\section*{Hydrogen and chlorine balance in growth from chlorosilanes}

I want to know how much silicon a chlorosilane beam leaves behind when part of the silicon goes back into the gas as SiCl$_2$. The precursor is SiH$_a$Cl$_b$. I write $d$ for the number of precursor molecules that adsorb and break up, per area and time. A molecule that scatters, or that leaves again intact, does not count in $d$.

The products that leave are H$_2$, HCl and SiCl$_2$, with molecular rates $r_{\mathrm H}$, $r_{\mathrm X}$ and $r_{\mathrm S}$ per area and time. All three are outward rates and none is negative. None of these products arrives from the gas, except where I add hydrogen explicitly. The net growth rate $R$ counts silicon atoms gained by the solid and its surface layer together, so a negative $R$ means etching.

The claim for steady state is
\begin{equation}
r_{\mathrm H}-r_{\mathrm S}=\frac{(a-b)\,d}{2},\qquad R=d-r_{\mathrm S}.
\label{eq:claim}
\end{equation}
For dichlorosilane, $a=b=2$, it should give $R=r_{\mathrm X}/2$. For trichlorosilane, $a=1$ and $b=3$, it should rule out net growth unless hydrogen is added.

\section*{First route: inventories on the surface}

Let $N_{\mathrm H}$ and $N_{\mathrm{Cl}}$ be the numbers of hydrogen and chlorine atoms on the surface per area, in whatever bonding they have there. Let $N_{\mathrm{Si}}$ be the number of silicon atoms in solid and surface layer per area. Each adsorbed molecule brings $a$ hydrogen atoms, $b$ chlorine atoms and one silicon atom. Each product takes away what its formula says. Hence
\begin{equation}
\frac{dN_{\mathrm H}}{dt}=a\,d-2r_{\mathrm H}-r_{\mathrm X},
\label{eq:H}
\end{equation}
\begin{equation}
\frac{dN_{\mathrm{Cl}}}{dt}=b\,d-r_{\mathrm X}-2r_{\mathrm S},
\label{eq:Cl}
\end{equation}
\begin{equation}
R=\frac{dN_{\mathrm{Si}}}{dt}=d-r_{\mathrm S}.
\label{eq:Si}
\end{equation}
The last line is already the second half of the claim, and it holds at every moment.

HCl takes one atom of each kind, so it drops out when I subtract (\ref{eq:Cl}) from (\ref{eq:H}):
\begin{equation}
\frac{d(N_{\mathrm H}-N_{\mathrm{Cl}})}{dt}=(a-b)\,d-2r_{\mathrm H}+2r_{\mathrm S}.
\label{eq:diff}
\end{equation}
In steady state the left side is zero. Division by 2 gives the first half of (\ref{eq:claim}).

To express growth through HCl I set (\ref{eq:Cl}) to zero, solve for $r_{\mathrm S}$ and insert it in (\ref{eq:Si}):
\begin{equation}
r_{\mathrm S}=\frac{b\,d-r_{\mathrm X}}{2},\qquad
R=\left(1-\frac b2\right)d+\frac{r_{\mathrm X}}{2}.
\label{eq:RX}
\end{equation}
To express it through H$_2$ I insert $r_{\mathrm S}=r_{\mathrm H}-(a-b)d/2$ instead:
\begin{equation}
R=\left(1+\frac{a-b}{2}\right)d-r_{\mathrm H}.
\label{eq:RH}
\end{equation}

For dichlorosilane the bracket in (\ref{eq:RX}) vanishes, and
\begin{equation}
R=\frac{r_{\mathrm X}}{2},\qquad r_{\mathrm H}=r_{\mathrm S}.
\label{eq:dcs}
\end{equation}
For trichlorosilane the bracket in (\ref{eq:RH}) vanishes, and
\begin{equation}
R=-r_{\mathrm H}\le 0 .
\label{eq:tcs}
\end{equation}
At best the solid keeps its silicon. This happens when no H$_2$ leaves and each molecule ends as one HCl and one SiCl$_2$. Every H$_2$ molecule that does leave costs the solid one silicon atom, because its two hydrogen atoms no longer carry chlorine away.

Added hydrogen enters this route as one more source. If H$_2$ adsorbs dissociatively at rate $g$, the right side of (\ref{eq:H}) gains $2g$. The same subtraction then gives, for trichlorosilane in steady state,
\begin{equation}
r_{\mathrm S}=r_{\mathrm H}+d-g,\qquad R=g-r_{\mathrm H}.
\label{eq:added}
\end{equation}
Net growth requires $g>r_{\mathrm H}$: the surface must take up more H$_2$ than it releases. Each silicon atom gained costs one H$_2$ molecule of net uptake.

\section*{Second route: closed sequences of events}

Now I write no rate of change. I look at a record of events between two moments at which the surface holds the same numbers of hydrogen and chlorine atoms. I call such a record closed. Per area it contains $n_d$ adsorptions and $n_{\mathrm H}$, $n_{\mathrm X}$, $n_{\mathrm S}$ desorptions of the three products, and I list it as $(n_d,n_{\mathrm H},n_{\mathrm X},n_{\mathrm S})$. Sums and multiples of closed lists are closed, since the changes in atom numbers add. A negative entry is allowed as bookkeeping and means that events of that kind are taken out of a list.

Two closed lists can be written down from the formulas. In the first, two precursor molecules adsorb and everything leaves without HCl:
\begin{equation}
2\,\mathrm{SiH}_a\mathrm{Cl}_b\rightarrow a\,\mathrm H_2+b\,\mathrm{SiCl_2}+(2-b)\,\mathrm{Si},
\qquad c_1=(2,a,0,b).
\label{eq:c1}
\end{equation}
The solid gains $2-b$ silicon atoms. If this number is negative, the solid supplies silicon.

The second list exchanges products and adsorbs nothing. Two HCl desorptions are struck out, and the four atoms leave as one H$_2$ and one SiCl$_2$ instead:
\begin{equation}
2\,\mathrm{HCl}+\mathrm{Si}\rightarrow \mathrm H_2+\mathrm{SiCl_2},
\qquad c_2=(0,1,-2,1).
\label{eq:c2}
\end{equation}
The solid loses one silicon atom. I use this exchange to compare two lists; it need not run as a reaction.

Every closed list is a combination of these two. To see it, I take any closed list and subtract $n_d/2$ times $c_1$. No adsorptions remain, and the HCl entry is untouched. Then I add $n_{\mathrm X}/2$ times $c_2$, which removes the HCl entry. What remains is closed and contains H$_2$ and SiCl$_2$ desorptions alone. The first kind changes the hydrogen number and leaves chlorine alone; the second does the opposite. Neither can compensate the other, so both remaining entries are zero. Therefore
\begin{equation}
(n_d,n_{\mathrm H},n_{\mathrm X},n_{\mathrm S})=\frac{n_d}{2}\,c_1-\frac{n_{\mathrm X}}{2}\,c_2 .
\label{eq:decomp}
\end{equation}

I read off the second and fourth entries:
\begin{equation}
n_{\mathrm H}=\frac{a\,n_d-n_{\mathrm X}}{2},\qquad
n_{\mathrm S}=\frac{b\,n_d-n_{\mathrm X}}{2}.
\label{eq:entries}
\end{equation}
Their difference is $(a-b)n_d/2$, whatever the amount of HCl. This is natural in the present picture: the exchange $c_2$ raises both numbers by one, so their difference is fixed by $c_1$.

The silicon gain follows from the gains of the two lists, $2-b$ and $-1$:
\begin{equation}
n_{\mathrm{Si}}=\frac{n_d}{2}(2-b)+\frac{n_{\mathrm X}}{2}=n_d-n_{\mathrm S}.
\label{eq:nSi}
\end{equation}
In steady state the rates are the event numbers of a closed record divided by its duration. Division turns (\ref{eq:entries}) and (\ref{eq:nSi}) into the claim (\ref{eq:claim}).

For dichlorosilane $c_1$ gains no silicon. The gain is then $n_{\mathrm X}/2$, so $R=r_{\mathrm X}/2$. The record can also be split into two complete reactions with coefficients that are not negative:
\begin{equation}
\mathrm{SiH_2Cl_2}\rightarrow \mathrm{Si}+2\,\mathrm{HCl},\qquad
\mathrm{SiH_2Cl_2}\rightarrow \mathrm{H_2}+\mathrm{SiCl_2}.
\label{eq:dcsroutes}
\end{equation}
The first deposits one atom for two HCl; the second deposits nothing.

For trichlorosilane the corresponding pair is
\begin{equation}
\mathrm{SiHCl_3}\rightarrow \mathrm{HCl}+\mathrm{SiCl_2},\qquad
2\,\mathrm{SiHCl_3}+\mathrm{Si}\rightarrow \mathrm{H_2}+3\,\mathrm{SiCl_2}.
\label{eq:tcsroutes}
\end{equation}
The first leaves the solid unchanged and the second etches it by one atom per H$_2$. From (\ref{eq:entries}), a record with $n_{\mathrm X}$ HCl molecules consists of $n_{\mathrm X}$ runs of the first and $n_{\mathrm H}=(n_d-n_{\mathrm X})/2$ runs of the second. Neither number is negative, and no mixture of the two deposits silicon. Again $R=-r_{\mathrm H}$.

The same entries limit the HCl rate. Since $n_{\mathrm H}$ and $n_{\mathrm S}$ cannot be negative, $r_{\mathrm X}$ lies between zero and the smaller of $a\,d$ and $b\,d$. With (\ref{eq:RX}) the balance allows these growth rates for the whole series, without added hydrogen:

\begin{center}
\begin{tabular}{lccc}
precursor & $r_{\mathrm X}/d$ & $R/d$ at smallest $r_{\mathrm X}$ & $R/d$ at largest $r_{\mathrm X}$\\
SiH$_4$ & $0$ & $1$ & $1$\\
SiH$_3$Cl & $0$ to $1$ & $1/2$ & $1$\\
SiH$_2$Cl$_2$ & $0$ to $2$ & $0$ & $1$\\
SiHCl$_3$ & $0$ to $1$ & $-1/2$ & $0$\\
SiCl$_4$ & $0$ & $-1$ & $-1$
\end{tabular}
\end{center}

SiH$_3$Cl, SiH$_2$Cl$_2$ and SiHCl$_3$ are compared by their steady-state growth per decomposed molecule, $R/d$, as $r_{\mathrm X}$ rises from zero to the largest value the balance allows for each, without added hydrogen. The lines of the first two meet at $R/d=1$, where all the silicon stays. The trichlorosilane line climbs only to zero, and it gets there when the HCl rate is largest.

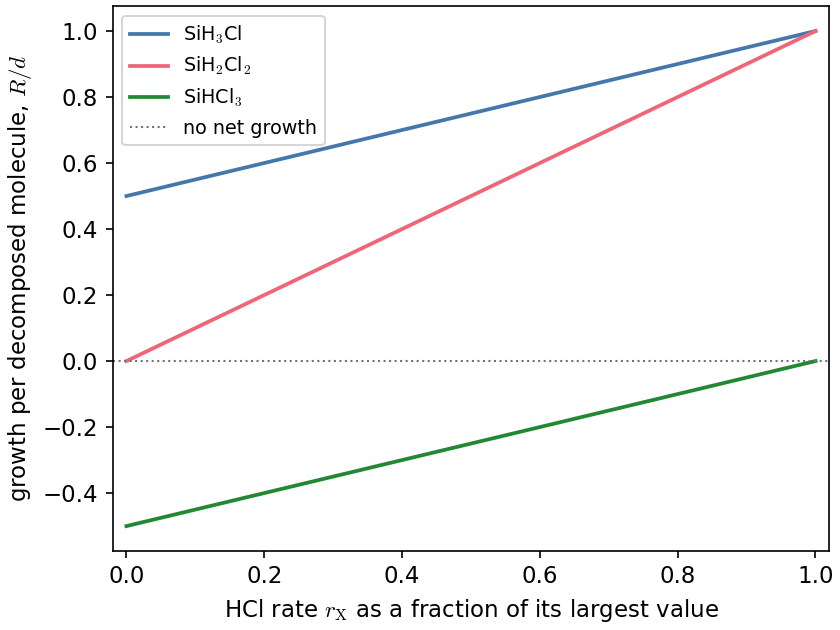

\section*{What each route assumes}

Both routes share these premises. The three products are the complete list of what leaves. No hydrogen or chlorine is buried in the growing film. Silicon reaches the solid through the precursor and leaves it as SiCl$_2$. Neither route uses a rate law, a reaction order or a surface structure, so the temperature enters neither of them.

The first route assumes inventories that have a rate of change, and it asks for stationarity in a definite place. The difference $r_{\mathrm H}-r_{\mathrm S}$ needs a constant $N_{\mathrm H}-N_{\mathrm{Cl}}$. The relation $R=r_{\mathrm X}/2$ for dichlorosilane needs a constant $N_{\mathrm{Cl}}$. The relation $R=d-r_{\mathrm S}$ needs neither. This route therefore also tells me what happens before steady state. For trichlorosilane, (\ref{eq:Si}) and (\ref{eq:diff}) give
\begin{equation}
R=-r_{\mathrm H}+\frac12\frac{d(N_{\mathrm{Cl}}-N_{\mathrm H})}{dt}.
\label{eq:transient}
\end{equation}
Silicon can be gained for a while if chlorine accumulates on the surface faster than hydrogen. The gain ends when the surface becomes stationary.

The second route assumes a record whose ends have equal hydrogen and chlorine inventories. What happens in between may fluctuate or oscillate, and no derivative has to exist. In return, it gives totals over the record and says nothing about a single moment. It also needs the proof that the two lists suffice, which rests on the list of allowed events. A further product would add a further closed list.

\section*{A small surface patch solved completely}

I want a check in which the balance is not put in by hand. I take a model patch that accepts one dichlorosilane molecule when it is empty. Its states are labelled $(n_{\mathrm H},n_{\mathrm{Cl}})$, with silicon available below. Each H--H pair leaves with rate constant $u$, each H--Cl pair with $w$, and each Cl--Cl pair, taking a silicon atom along, with $z$.

The filled state $(2,2)$ contains one H--H pair, four H--Cl pairs and one Cl--Cl pair. If $P$ is its stationary probability, it is left at the total rate
\begin{equation}
d_{\mathrm p}=(u+4w+z)P,
\label{eq:patchd}
\end{equation}
which equals the adsorption rate per patch. The first departure leads to $(0,2)$, $(1,1)$ or $(2,0)$. Each of these has one pair left, so it is emptied by one further event, at the same rate at which it is filled. The sequence H$_2$ then SiCl$_2$ runs at rate $uP$, the sequence SiCl$_2$ then H$_2$ at $zP$, and two HCl in succession at $4wP$. Adding up,
\begin{equation}
r_{\mathrm H}=r_{\mathrm S}=(u+z)P,\qquad r_{\mathrm X}=8wP,\qquad R=d_{\mathrm p}-r_{\mathrm S}=4wP .
\label{eq:patch}
\end{equation}
All rates here are per patch. The rate constants decide how much silicon stays, but $R=r_{\mathrm X}/2$ holds for every choice of them.

\section*{Reading the dichlorosilane beam}

The surface is at 1100 K. The incident flux is 20~nm$^{-2}$\,s$^{-1}$, and I assume that a fraction 0.05 of the molecules adsorbs and breaks up. This gives $d=$ 1~nm$^{-2}$\,s$^{-1}$.

The SiCl$_2$ signal is given as a number density $n_{\mathrm S}^{\mathrm{gas}}$ at a small detector on the surface normal, with scattered precursor and its fragments already subtracted. I need a rate, so I must convert. I take a uniform spot of area $A$, treated as a point at distance $L$, with cosine emission and a Maxwellian flux at the surface temperature $T$. The integral of the cosine over the hemisphere is $\pi$, so the flux at the detector is $r_{\mathrm S}A/(\pi L^2)$. Density is flux times the mean inverse speed. In a Maxwellian flux the speeds are weighted by $v^3e^{-mv^2/2k_{\mathrm B}T}$, and
\begin{equation}
\left\langle\frac1v\right\rangle=
\frac{\int_0^\infty v^2e^{-mv^2/2k_{\mathrm B}T}\,dv}{\int_0^\infty v^3e^{-mv^2/2k_{\mathrm B}T}\,dv}
=\sqrt{\frac{\pi m}{8k_{\mathrm B}T}}\equiv\frac1{\bar v}.
\label{eq:speed}
\end{equation}
Therefore
\begin{equation}
r_{\mathrm S}=\frac{\pi L^2\,\bar v\,n_{\mathrm S}^{\mathrm{gas}}}{A}.
\label{eq:signal}
\end{equation}
Here the temperature does enter: at a fixed reading the rate grows as $\sqrt T$.

With a mass of 99 amu the speed $\bar v$ is 485 m/s. The spot has 10 mm$^2$, the distance is 100 mm and the reading is 200 mm$^{-3}$. Equation (\ref{eq:signal}) gives $r_{\mathrm S}=$ 0.305~nm$^{-2}$\,s$^{-1}$. This is below $d$, as the balance demands for dichlorosilane.

The results for this model beam are then:
\begin{itemize}
\item net growth $R=d-r_{\mathrm S}=$ 0.695~nm$^{-2}$\,s$^{-1}$;
\item H$_2$ desorption at the SiCl$_2$ rate, 0.305~nm$^{-2}$\,s$^{-1}$;
\item HCl desorption $r_{\mathrm X}=2R=$ 1.39~nm$^{-2}$\,s$^{-1}$.
\end{itemize}
For a film with an assumed density of 50 silicon atoms per nm$^3$, the thickness grows by 0.834 nm per minute.

The SiCl$_2$ signal alone does not fix $R$, because $d$ contains the assumed fraction. A small relative error in $d$ appears in $R$ multiplied by $d/R=$ 1.44. An HCl signal removes this dependence, since $R=r_{\mathrm X}/2$ and $d=r_{\mathrm S}+r_{\mathrm X}/2$. With the same emission law and a mass of 36.5 amu, the HCl density at the detector should be 554 mm$^{-3}$. A different value would contradict the assumed fraction or one of the other premises.

The record must also be long enough. Averaging (\ref{eq:Cl}) over a duration $\tau$ adds $\Delta N_{\mathrm{Cl}}/(2\tau)$ to $r_{\mathrm X}/2$ in the growth rate. If the surface holds at most $N_{\max}$ chlorine atoms per area, the size of this term is at most $N_{\max}/(2\tau)$. For an assumed $N_{\max}$ of 10 nm$^{-2}$ and a record of 1000 s, the bound is 0.72 percent of $R$.

Finally I replace the precursor by trichlorosilane and keep $d$, the spot and the temperature. Now $r_{\mathrm S}=d+r_{\mathrm H}$, so the SiCl$_2$ density cannot be below 656 mm$^{-3}$ in steady state without added hydrogen. At that reading no H$_2$ leaves and the growth rate is zero. Any excess over it measures etching.